# Tier-count limit set by leakage runaway

**Premises and conventions.** A stack has $N$ tiers, numbered from the sink: $j=1$ is next to it, $j=N$ is the far end.

- Each tier has one temperature $T_j$. Heat flows along the stack axis alone. All fluxes are per unit area.
- The sink reservoir is held at $T_0$. Temperature rises are $\theta_j=T_j-T_0$, so $\theta_0=0$.
- One area-specific resistance $R$ lies between the reservoir and tier 1, and the same $R$ lies between each pair of neighbours. The far side of tier $N$ passes no heat.
- Tier $j$ generates the flux $P_j+g\theta_j$. The fixed flux $P_j\ge 0$ holds the switching power and the leakage at $T_0$; at least one $P_j$ is positive. The slope $g>0$ is the rise of leakage flux per kelvin.
- Tier $j$ has the heat capacity per area $C_j>0$.
- "Stable" means that every small disturbance of a steady state decays to zero.

The feedback strength is the pure number $\gamma=gR$.

## Problem 1. One tier

Find the steady rise of a single tier and the condition for its stability.

**Solution.** The heat balance is

$$C_1\dot\theta_1=P_1+g\theta_1-\frac{\theta_1}{R}.$$

Setting the left side to zero gives, for $\gamma\neq 1$,

$$\theta_1=\frac{P_1R}{1-\gamma}.$$

A disturbance $\delta$ of this state obeys $C_1\dot\delta=-(1/R-g)\,\delta$. It decays if and only if $\gamma<1$.

The fixed flux sets the size of the rise. It does not enter the stability condition, because it drops out of the equation for $\delta$.

## Problem 2. The ladder

Write the balance for $N$ tiers in matrix form. Find the largest $\gamma$ for two tiers, and the rise of the top tier for $g=0$ and equal fixed fluxes $P$.

**Solution.** Tier $j<N$ loses $(\theta_j-\theta_{j-1})/R$ towards the sink and $(\theta_j-\theta_{j+1})/R$ away from it. Tier $N$ has the first path alone. Hence

$$C_j\dot\theta_j=P_j+g\theta_j-\frac1R\sum_i K_{ji}\theta_i ,$$

where $K$ is symmetric and tridiagonal. Its off-diagonal entries next to the diagonal are $-1$. Its diagonal entries are $2$, except for the last one, $K_{NN}=1$.

*Two tiers.* With equal heat capacities, a disturbance along an eigenvector of $K$ with eigenvalue $\lambda$ changes at the rate $-(\lambda/R-g)/C$. Both eigenvalues must exceed $\gamma$. From

$$\det\begin{pmatrix}2-\lambda&-1\\-1&1-\lambda\end{pmatrix}=\lambda^2-3\lambda+1=0$$

the smaller one is $\lambda=(3-\sqrt5)/2$, which is 0.382. The second tier lowers the permitted feedback from 1 to this value.

*No feedback.* In the steady state, the link below tier $m$ carries the heat of tiers $m$ to $N$, which is $(N-m+1)P$. Adding the temperature drops of all links gives

$$\theta_N=RP\sum_{m=1}^{N}(N-m+1)=\frac{N(N+1)}2\,RP .$$

## Problem 3. Thermal modes of the ladder

Find all eigenvalues of $K$ for any $N$.

**Solution.** Try $v_j=\sin(j\varphi)$, which satisfies $v_0=0$. In an interior row,

$$-v_{j-1}+2v_j-v_{j+1}=(2-2\cos\varphi)\,v_j=4\sin^2\!\frac{\varphi}{2}\;v_j .$$

The last row reads $-v_{N-1}+v_N$. It agrees with the interior rule if a fictitious tier $N+1$ has $v_{N+1}=v_N$. This is the condition of no heat flow through the far side:

$$\sin((N+1)\varphi)-\sin(N\varphi)=2\cos\!\left[(N+\tfrac12)\varphi\right]\sin\frac{\varphi}{2}=0 .$$

For $0<\varphi<\pi$ the second factor is positive, so the cosine must vanish:

$$\varphi_k=\frac{(2k-1)\pi}{2N+1},\qquad \lambda_k=4\sin^2\frac{(2k-1)\pi}{4N+2},\qquad k=1,\dots,N .$$

The half angles lie between $0$ and $\pi/2$, where the sine rises. The $N$ values $\lambda_k$ are therefore distinct, and an $N\times N$ matrix has no further ones. The smallest is

$$\lambda_1=4\sin^2\frac{\pi}{4N+2}.$$

Its mode is $v_j=\sin[j\pi/(2N+1)]$. Since $N\pi/(2N+1)<\pi/2$, all its entries are positive and they grow from the sink to the top.

Checks: $N=1$ gives $4\sin^2(\pi/6)=1$, as in Problem 1. $N=2$ gives $4\sin^2(\pi/10)=(3-\sqrt5)/2$, as in Problem 2.

## Problem 4. Stability with unequal heat capacities

Show that a steady state is stable if and only if $\gamma<\lambda_1$, for any positive $C_j$.

**Solution.** Let $D$ be the diagonal matrix of the $C_j$ and let $A=K/R-gI$. A disturbance obeys $D\dot\delta=-A\delta$. With $y=D^{1/2}\delta$,

$$\dot y=-By,\qquad B=D^{-1/2}AD^{-1/2}.$$

$B$ is real and symmetric, so its eigenvalues are real and its eigenvectors span the space. All disturbances decay if and only if all eigenvalues of $B$ are positive, that is, if $y^{\mathsf T}By>0$ for every $y\neq0$.

Now $y^{\mathsf T}By=x^{\mathsf T}Ax$ with $x=D^{-1/2}y$, and $x$ runs over all nonzero vectors when $y$ does. The condition is thus that $A$ be positive definite. Its eigenvalues are $\lambda_k/R-g$, and the smallest is $\lambda_1/R-g$. Therefore

$$\boxed{\,gR<4\sin^2\frac{\pi}{4N+2}\,}$$

The heat capacities set how fast a disturbance grows or decays. They do not move the limit. For equal capacities $C$ the slowest mode has the rate

$$\dot a=-\frac{\lambda_1-\gamma}{RC}\,a .$$

Below the limit it decays with the time constant $RC/(\lambda_1-\gamma)$. Above the limit it grows with the time constant $RC/(\gamma-\lambda_1)$.

## Problem 5. What the fixed power does

(a) For any set of fixed fluxes, find what happens to the steady state as $\gamma$ passes $\lambda_1$. (b) For equal fluxes $P$, find the temperature profile.

**Solution.** (a) In a steady state $A\theta=P$, with the $P_j$ as a vector. Multiply from the left by the slowest mode $v$. Since $v^{\mathsf T}K=\lambda_1v^{\mathsf T}$,

$$\left(\frac{\lambda_1}{R}-g\right)\sum_jv_j\theta_j=\sum_jv_jP_j>0 .$$

The right side is positive because every $v_j$ is positive. Three cases follow.

- $\gamma<\lambda_1$: the weighted sum of the rises is positive. At fixed $R$ and $P_j$ it grows without bound as $\gamma\to\lambda_1$.
- $\gamma=\lambda_1$: the left side vanishes and the right side does not. There is no steady state.
- $\gamma>\lambda_1$: the weighted sum is negative in any steady state. At least one tier would then be colder than the sink, and by Problem 4 the state is unstable.

The boundary between these cases contains no $P_j$. Lower fixed power reduces the rises below the limit, but it does not permit one more tier.

(b) For $0<\gamma<4$ define an angle $\beta$ between $0$ and $\pi$ by $\gamma=4\sin^2(\beta/2)$. The steady equation in the interior is

$$-\theta_{j-1}+2\theta_j-\theta_{j+1}=RP+\gamma\theta_j .$$

The constant $-P/g$ solves it. To this is added a solution of the equation without $RP$, which is a cosine or sine of $j\beta$. The far-side condition $\theta_{N+1}=\theta_N$ selects the cosine centred at $j=N+\tfrac12$, and $\theta_0=0$ fixes its amplitude:

$$\theta_j=\frac Pg\left\{\frac{\cos[(N+\frac12-j)\beta]}{\cos[(N+\frac12)\beta]}-1\right\}.$$

This holds where the denominator is not zero. The top tier has

$$\theta_N=\frac Pg\left\{\frac{\cos(\beta/2)}{\cos[(N+\frac12)\beta]}-1\right\}.$$

The rise first diverges at $(N+\tfrac12)\beta=\pi/2$. This means $\beta/2=\pi/(4N+2)$, and so $\gamma=\lambda_1$, in agreement with part (a). For $g\to0$ at fixed $R$, $\gamma\to\beta^2$ and the braces tend to $N(N+1)\beta^2/2$. The result returns to $N(N+1)RP/2$ from Problem 2.

## Problem 6. The tier limit

Solve the stability condition for $N$, and find its form for small $\gamma$.

**Solution.** Take $0<\gamma<1$, so that one tier is stable. For $N\ge1$ the angle $\pi/(4N+2)$ lies between $0$ and $\pi/6$, where the sine rises. The condition becomes

$$\frac{\pi}{4N+2}>\arcsin\frac{\sqrt\gamma}{2}
\quad\Longleftrightarrow\quad
N<N_*=\frac{\pi}{4\arcsin(\sqrt\gamma/2)}-\frac12 .$$

The largest permitted count is the largest integer strictly below $N_*$.

For small $\gamma$ use $\arcsin z=z+z^3/6+\dots$ with $z=\sqrt\gamma/2$:

$$N_*=\frac{\pi}{2\sqrt{\gamma}}-\frac12-\frac{\pi\sqrt\gamma}{48}+\dots$$

The leading terms give

$$\boxed{\,N_*\simeq\frac{\pi}{2\sqrt{gR}}-\frac12\,}$$

Two consequences:

- Because $\arcsin z>z$ for $0<z\le1$, the short form lies above $N_*$. If an integer lies between the two, the short form admits a tier count that the full condition excludes.
- In the short form, $N_*+\tfrac12$ varies as $(gR)^{-1/2}$. Doubling $N_*+\tfrac12$ requires a fourfold reduction of $gR$.

## Problem 7. Leakage slopes that differ between tiers

A curved leakage law gives each tier its own slope $g_j$ at the steady state. Find what remains of the limit.

**Solution.** Linearised about the steady state, the disturbance equation has $A'=K/R-G$ in place of $A$, where $G$ is the diagonal matrix of the $g_j$. The argument of Problem 4 again requires $A'$ to be positive definite.

*Sufficient condition.* For every $x\ne0$,

$$x^{\mathsf T}A'x\ge\left(\frac{\lambda_1}{R}-g_{\max}\right)x^{\mathsf T}x .$$

The state is stable if $g_{\max}R<\lambda_1$.

*Necessary condition.* Insert the mode $v$ of Problem 3. Its squared entries sum to

$$\sum_{j=1}^N\sin^2\frac{j\pi}{2N+1}=\frac{2N+1}{4}.$$

Positivity of $v^{\mathsf T}A'v$ then demands

$$R\sum_jw_jg_j<\lambda_1,\qquad w_j=\frac{4}{2N+1}\sin^2\frac{j\pi}{2N+1},\qquad \sum_jw_j=1 .$$

The weights grow towards the top, so a given increase of slope raises this mean most when it occurs in the top tier.

If the slope is nowhere below $g$, the weighted mean is at least $g$, and a count excluded by $gR\ge\lambda_1$ stays excluded. If some slopes exceed $g$, a count permitted by $gR<\lambda_1$ must be tested again with the actual slopes.

## Problem 8. Silicon logic tiers cooled to 77 K

A model stack of silicon logic tiers has its sink reservoir at 77 K. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| leakage slope $g$ | 0.1 W/(cm² K) |
| resistance of each link $R$ | 0.5 K cm²/W |
| fixed flux per tier $P$ | 0.5 W/cm² |
| heat capacity per tier $C$ | 20 J/(m² K) |

The slope is taken as constant over all temperatures reached, and $R$ and $C$ as independent of temperature. Find (a) the tier limit, (b) the temperatures, (c) the time scale of runaway, (d) the resistance needed for eight tiers, and (e) the effect of a steeper leakage law.

**Solution.** (a) The feedback strength is $\gamma=gR$ = 0.0500. The full formula gives $N_*$ = 6.510; the short form gives 6.525. Both lead to the same whole number: at most 6 tiers.

(b) The formulas of Problems 2, 3 and 5 give the following values. The last two columns are the rise of the top tier above the sink, first for $g=0$ and then with feedback.

| $N$ | $\lambda_1$ | $\theta_N$ for $g=0$ (K) | $\theta_N$ with feedback (K) |
|---|---|---|---|
| 1 | 1 | 0.250 | 0.263 |
| 2 | 0.382 | 0.750 | 0.865 |
| 3 | 0.198 | 1.50 | 2.02 |
| 4 | 0.121 | 2.50 | 4.32 |
| 5 | 0.0810 | 3.75 | 9.97 |
| 6 | 0.0581 | 5.25 | 38.6 |
| 7 | 0.0437 | 7 | −50.4 (unstable) |

With six tiers the top one settles at 116 K. Feedback multiplies its rise by 7.35.

With seven tiers $\lambda_1<\gamma$. The algebraic solution puts the top tier below the sink temperature, and the state is unstable. Halving $P$ halves every rise in the table and leaves the limit at six tiers.

(c) For six tiers the slowest disturbance decays with the time constant

$$\frac{RC}{\lambda_1-\gamma},$$

which is 123 ms. For seven tiers the slowest mode grows with the time constant $RC/(\gamma-\lambda_1)$, which is 159 ms.

(d) Eight tiers require

$$R<\frac4g\sin^2\frac{\pi}{34},$$

so every link, including the one to the sink, must lie below 0.341 K cm²/W at the same $g$. A reduction of $P$ cannot replace this change.

(e) If the slope is doubled in all tiers, $\gamma$ becomes 0.100 and the limit drops to 4 tiers.

The plot below shows $\lambda_1$ against the number of tiers, with horizontal lines at the feedback strengths for the original and the doubled slope, both at $R$ = 0.5 K cm²/W. A tier count is permitted if its point lies above the line. The last such point is at 6 tiers for the original slope and at 4 for the doubled one.

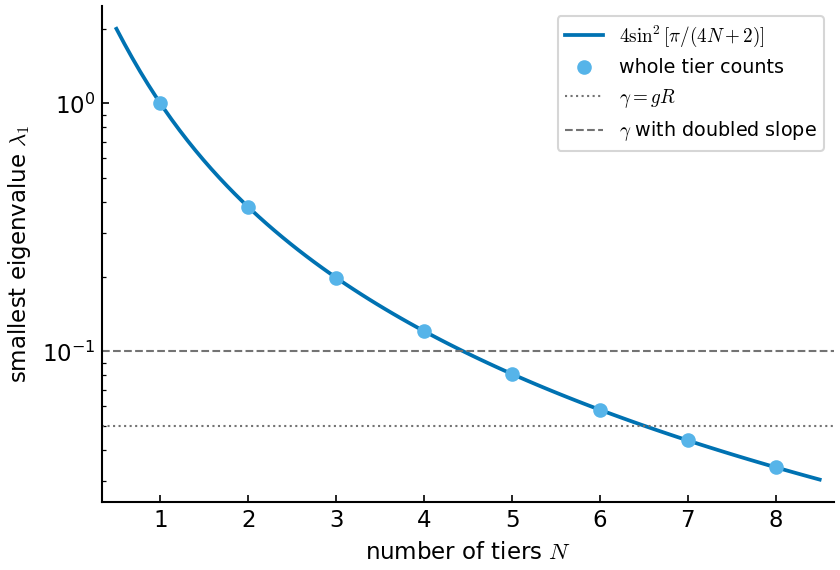

If only the top tier of a six-tier stack has an extra slope $\Delta$, the necessary condition of Problem 7 reads

$$\Delta<\frac{\lambda_1/R-g}{w_6},\qquad w_6=\frac4{13}\sin^2\frac{6\pi}{13}.$$

The weight $w_6$ is 0.303, and the bound on $\Delta$ is 0.0535 W/(cm² K). A top tier whose total slope reaches 0.154 W/(cm² K) makes the six-tier state unstable, although the other five tiers keep the original slope.

For this model at 77 K, the constant-slope limit is therefore six tiers at any positive fixed flux. A leakage law that steepens with temperature must also pass the test of Problem 7 at the temperatures its tiers reach.